# Coolant temperature penalty from channel width scatter

A plate carries $N$ parallel channels of equal height $H$ and length $L$. They connect a common inlet plenum to a common outlet plenum. Channel $i$ has the width $w_i=w_0(1+\varepsilon_i)$, constant along its length, where $w_0$ is the arithmetic mean width. Angle brackets denote the arithmetic average over the channels, so

$$\langle\varepsilon\rangle=0,\qquad s^2=\langle\varepsilon^2\rangle ,\qquad a=\max_i|\varepsilon_i|<1 .$$

The number $s$ is the relative width scatter. It is symmetric: deviations $\varepsilon$ and $-\varepsilon$ occur equally often, and all odd moments vanish. Small scatter means small $a$, which implies small $s$ because $s\le a$.

The premises are as follows.

- The flow is steady, laminar, fully developed and incompressible, with constant coolant properties.
- The channels are tall. The flow is taken in the limit $w_i/H\to0$, where the end walls at top and bottom drop out.
- The pressure drop $\Delta p$ between the plenums falls entirely along the channels.
- Each channel receives the same heat load $P$ and exchanges no heat with its neighbours.
- Axial conduction in the coolant and viscous heating are left out of the heat balance.

The outlet rise $\theta_i$ is the flow-weighted mean coolant temperature at the outlet of channel $i$ minus the common inlet temperature. The reference plate has $N$ channels of width $w_0$. Its flow per channel is $q_0$, its pressure drop $\Delta p_0$ and its outlet rise $\theta_0$.

## Problem 1. Flow through one tall channel

Find the volume flow $q$ through a channel of width $w$ under the pressure drop $\Delta p$.

**Solution.** Let $y$ run across the width from $-w/2$ to $w/2$, and let $\mu$ be the viscosity. The axial velocity $u(y)$ obeys the force balance

$$\mu\,\frac{d^2u}{dy^2}=-\frac{\Delta p}{L},\qquad u(\pm w/2)=0 .$$

Two integrations with these wall conditions give

$$u(y)=\frac{\Delta p}{2\mu L}\left(\frac{w^2}{4}-y^2\right).$$

The flow is the integral over the cross-section:

$$q=H\int_{-w/2}^{w/2}u\,dy=\frac{H w^3\,\Delta p}{12\,\mu L}. \tag{1}$$

One factor $w$ comes from the area and two come from the mean velocity. At a common pressure drop the flows therefore stand in the ratio of the cubed widths.

## Problem 2. Outlet rise of one channel

Express the outlet rise through the heat load and the width.

**Solution.** Let $\rho$ be the density and $c$ the specific heat of the coolant. With $P'(z)$ the heat received per unit length and $T_m(z)$ the flow-weighted mean temperature, the steady balance of a slice reads

$$\rho c\,q\,\frac{dT_m}{dz}=P'(z).$$

Integration from inlet to outlet gives $\rho c\,q\,\theta=P$, whatever the distribution of the load along the channel. With equation (1),

$$\theta_i=\frac{P}{\rho c\,q_i}=\frac{12\,\mu L P}{\rho c\,H w_i^3\,\Delta p}. \tag{2}$$

Division by the same expression for the reference plate leaves

$$\frac{\theta_i}{\theta_0}=\frac{\Delta p_0}{\Delta p}\,(1+\varepsilon_i)^{-3}. \tag{3}$$

The operating constraint enters through the prefactor $\Delta p_0/\Delta p$.

## Problem 3. Average rise at fixed pressure drop

The plate with scatter runs at $\Delta p=\Delta p_0$. Find the factor $F_p=\langle\theta\rangle/\theta_0$ to second order in the scatter.

**Solution.** Equation (3) gives $F_p=\langle(1+\varepsilon)^{-3}\rangle$. The binomial series is

$$(1+\varepsilon)^{-3}=1-3\varepsilon+6\varepsilon^2-10\varepsilon^3+15\varepsilon^4-\dots$$

The odd terms average to zero by symmetry. Since $\langle\varepsilon^4\rangle\le a^2s^2$, the first omitted term is of order $a^2s^2$, and

$$F_p=1+6s^2+O(a^2s^2). \tag{4}$$

The average rises although the mean width is unchanged, because $(1+\varepsilon)^{-3}$ is convex: a narrow channel gains more temperature than an equally displaced wide channel loses.

## Problem 4. Average rise at fixed total flow

The plate with scatter now carries the total flow $Q=Nq_0$ of the reference plate. Find the pressure drop and the factor $F_Q=\langle\theta\rangle/\theta_0$.

**Solution.** Summing equation (1) over the channels gives

$$\frac{Q}{Nq_0}=\frac{\Delta p}{\Delta p_0}\,\langle(1+\varepsilon)^3\rangle
=\frac{\Delta p}{\Delta p_0}\,(1+3s^2). \tag{5}$$

The cubic moment ends at $3s^2$ because $\langle\varepsilon\rangle=\langle\varepsilon^3\rangle=0$. Setting $Q=Nq_0$ gives the pressure drop

$$\Delta p=\frac{\Delta p_0}{1+3s^2}.$$

Inserted in equation (3), this yields

$$F_Q=\langle(1+\varepsilon)^3\rangle\,\langle(1+\varepsilon)^{-3}\rangle=(1+3s^2)\,F_p
=1+9s^2+O(a^2s^2). \tag{6}$$

The two constraints differ by $3s^2$. At fixed pressure drop, scatter raises the total flow by the factor $1+3s^2$. At fixed total flow this gain is given up through a lower pressure drop, and every channel runs warmer by the same factor.

## Problem 5. Channel average and mixed outlet temperature

At fixed total flow the coolant carries away the same total heat as in the reference plate. Show that a raised channel average agrees with this balance, and derive the coefficient 9 a second way.

**Solution.** The temperature rise of the mixed outlet stream weights each channel by its flow:

$$\theta_{\rm mix}=\frac{\langle q\theta\rangle}{\langle q\rangle}=\frac{P}{\rho c\,\langle q\rangle}.$$

At fixed total flow $\langle q\rangle=q_0$, hence $\theta_{\rm mix}=\theta_0$. Scatter leaves the mixed outlet temperature unchanged. The channel average gives the slow, warm streams the same weight as the fast, cool ones. Writing $\langle q\theta\rangle=\langle q\rangle\langle\theta\rangle+\mathrm{cov}(q,\theta)$,

$$\langle\theta\rangle-\theta_{\rm mix}=-\frac{\mathrm{cov}(q,\theta)}{\langle q\rangle}. \tag{7}$$

To first order the relative deviation of the flow is $3\varepsilon$ and that of the outlet rise is $-3\varepsilon$. The covariance is therefore $-9s^2q_0\theta_0$ to second order, and equation (7) returns $\langle\theta\rangle-\theta_{\rm mix}=9s^2\theta_0$.

The same difference holds at fixed pressure drop. There $\theta_{\rm mix}=\theta_0/(1+3s^2)$ lies lower by $3s^2\theta_0$ and the channel average lies higher by $6s^2\theta_0$, to second order. The relative root-mean-square spread of the outlet rises is $3s$ to first order, so the penalty at fixed total flow is the square of this spread.

## Problem 6. Average rise at fixed pumping power

The hydraulic power $W=Q\,\Delta p$ is held at its reference value. Find the factor $F_W=\langle\theta\rangle/\theta_0$.

**Solution.** Equation (5) gives

$$\frac{W}{W_0}=\left(\frac{\Delta p}{\Delta p_0}\right)^2(1+3s^2).$$

With $W=W_0$ the pressure ratio is $\Delta p/\Delta p_0=(1+3s^2)^{-1/2}$, and equation (3) leads to

$$F_W=\sqrt{1+3s^2}\;F_p=1+\tfrac{15}{2}s^2+O(a^2s^2). \tag{8}$$

The coefficient is the mean of 6 and 9, since the pressure drop falls by half as much, to second order, as at fixed total flow.

## Problem 7. Bounds for finite scatter

Given $s$ and the largest deviation $a$, enclose $F_p$ and $F_Q$ without truncating the series.

**Solution.** By symmetry $(1+\varepsilon)^{-3}$ may be replaced in the average by its even part. With $v=\varepsilon^2$ this part is

$$E(v)=\frac{1}{2}\left[\frac{1}{(1+\varepsilon)^3}+\frac{1}{(1-\varepsilon)^3}\right]
=\frac{1+3v}{(1-v)^3}=\sum_{m=0}^{\infty}(m+1)(2m+1)\,v^m .$$

All coefficients are positive, so $E$ is convex on $0\le v<1$. The average of $v$ is $s^2$. Jensen's inequality for convex functions gives the lower bound $F_p\ge E(s^2)$.

For the upper bound, a convex function lies on or below its chord between $v=0$ and $v=a^2$:

$$E(v)\le1+v\,\frac{E(a^2)-1}{a^2}=1+v\,\frac{6-3a^2+a^4}{(1-a^2)^3}.$$

Averaging over the channels yields

$$\frac{1+3s^2}{(1-s^2)^3}\;\le\;F_p\;\le\;1+s^2\,\frac{6-3a^2+a^4}{(1-a^2)^3}. \tag{9}$$

Multiplication by $1+3s^2$ gives the bounds for $F_Q$. The lower bound is reached when all deviations are $\pm s$, the upper one when they take the values $0$ and $\pm a$. As $a\to0$ the factor behind $s^2$ in the upper bound tends to 6, which confirms equation (4). Because the series of $E$ has positive terms, $F_p\ge1+6s^2$ and $F_Q\ge1+9s^2$: the second-order formulas do not overstate the penalty.

## Problem 8. Uniformly distributed widths

For many channels, let the deviations fill the interval from $-a$ to $a$ with constant density. Find the three factors and the outlet rise of the narrowest channel.

**Solution.** In the limit of many channels the averages become integrals with the density $1/(2a)$. The variance is $s^2=a^2/3$, hence $a=\sqrt3\,s$. The reciprocal moment is

$$F_p=\frac{1}{2a}\int_{-a}^{a}\frac{d\varepsilon}{(1+\varepsilon)^3}
=\frac{1}{4a}\left[\frac{1}{(1-a)^2}-\frac{1}{(1+a)^2}\right]=\frac{1}{(1-a^2)^2}.$$

Since $3s^2=a^2$, equations (6) and (8) give

$$F_Q=\frac{1+a^2}{(1-a^2)^2},\qquad F_W=\frac{\sqrt{1+a^2}}{(1-a^2)^2}. \tag{10}$$

To second order these are $1+3a^2=1+9s^2$ and $1+\tfrac52a^2=1+\tfrac{15}{2}s^2$.

The penalties pull away upward from their second-order forms as the scatter grows, and the penalty at fixed total flow stays above the one at fixed pressure drop. The plot shows $F_Q-1$ and $F_p-1$ for uniformly distributed widths against $s$, together with $9s^2$ and $6s^2$.

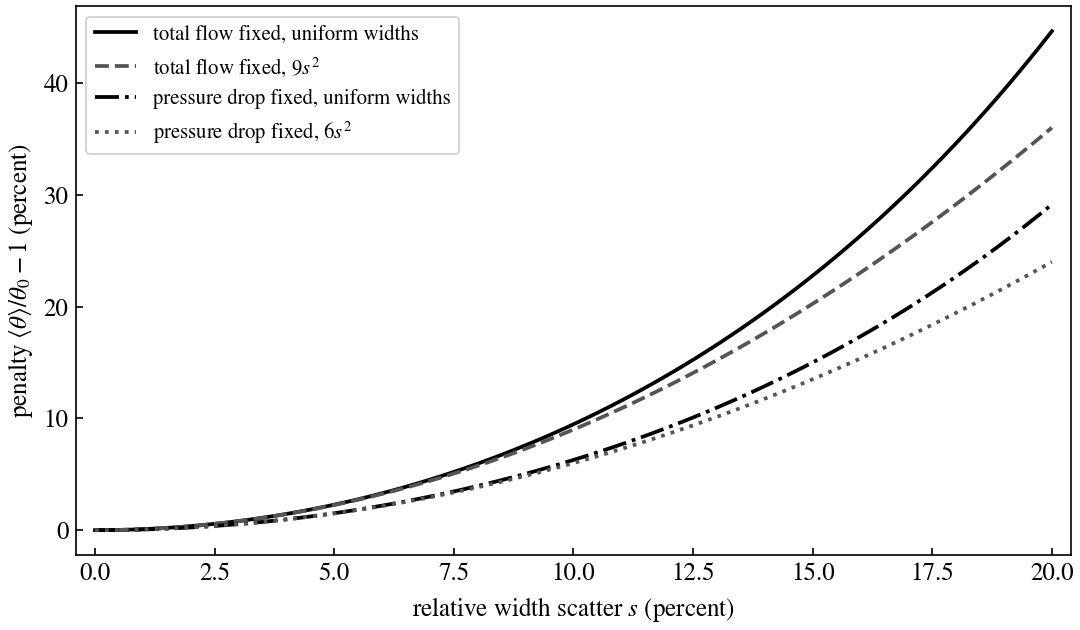

The narrowest channel has $\varepsilon=-a$. At fixed total flow, equation (3) with $\Delta p_0/\Delta p=1+a^2$ gives

$$\frac{\theta_{\max}}{\theta_0}=\frac{1+a^2}{(1-a)^3}=1+3a+O(a^2). \tag{11}$$

The hottest outlet responds to the scatter in first order, the channel average in second order.

## Problem 9. Sawn silicon channels with 5 percent scatter

A model silicon plate has many sawn channels of mean width 0.05 mm, height 1 mm and length 10 mm. The relative standard deviation of the widths is 5 percent. Each channel receives 2 W, and the reference pressure drop is 20000 Pa. The model coolant has an assumed viscosity of 0.001 Pa s, an assumed density of 1000 kg/m³ and an assumed specific heat of 4000 J/(kg K). The widths are assumed to be uniformly distributed. Find the temperature penalty for the three constraints.

**Solution.** Equation (1) gives the reference flow $q_0$ = 20.8 mm³/s per channel, and equation (2) gives the reference outlet rise $\theta_0$ = 24 K. The largest relative deviation is $a=\sqrt3\,s$ = 8.66 percent, so the narrowest channel is 0.0457 mm wide.

The second-order penalties are $6s^2$, $\tfrac{15}{2}s^2$ and $9s^2$. The closed forms of Problem 8 supply the values for the uniform distribution, and multiplication of $F-1$ by $\theta_0$ turns them into temperatures.

| Held fixed | Second-order penalty (percent) | Uniform widths (percent) | Added average rise, uniform widths (K) |
|---|---|---|---|
| Pressure drop | 1.50 | 1.52 | 0.364 |
| Pumping power | 1.88 | 1.90 | 0.455 |
| Total flow | 2.25 | 2.28 | 0.547 |

For any symmetric distribution with the same $s$ and the same largest deviation $a$, the bounds of Problem 7 confine the penalty at fixed total flow to the range from 2.27 to 2.29 percent. The uniform distribution lies inside this range.

The relative penalties depend on the width distribution and on the constraint. The coolant properties, the heat load and the channel dimensions enter through $\theta_0$ and set the penalties in kelvin.

At fixed total flow the narrowest channel has the outlet rise 31.7 K by equation (11), which is 7.73 K above the reference. The channel average rises by 0.547 K, while the mixed outlet stream keeps the rise of 24 K.

For small symmetric scatter the channel-averaged outlet rise thus grows by the factor

$$1+9s^2\ \text{ at fixed total flow},\qquad 1+6s^2\ \text{ at fixed pressure drop}.$$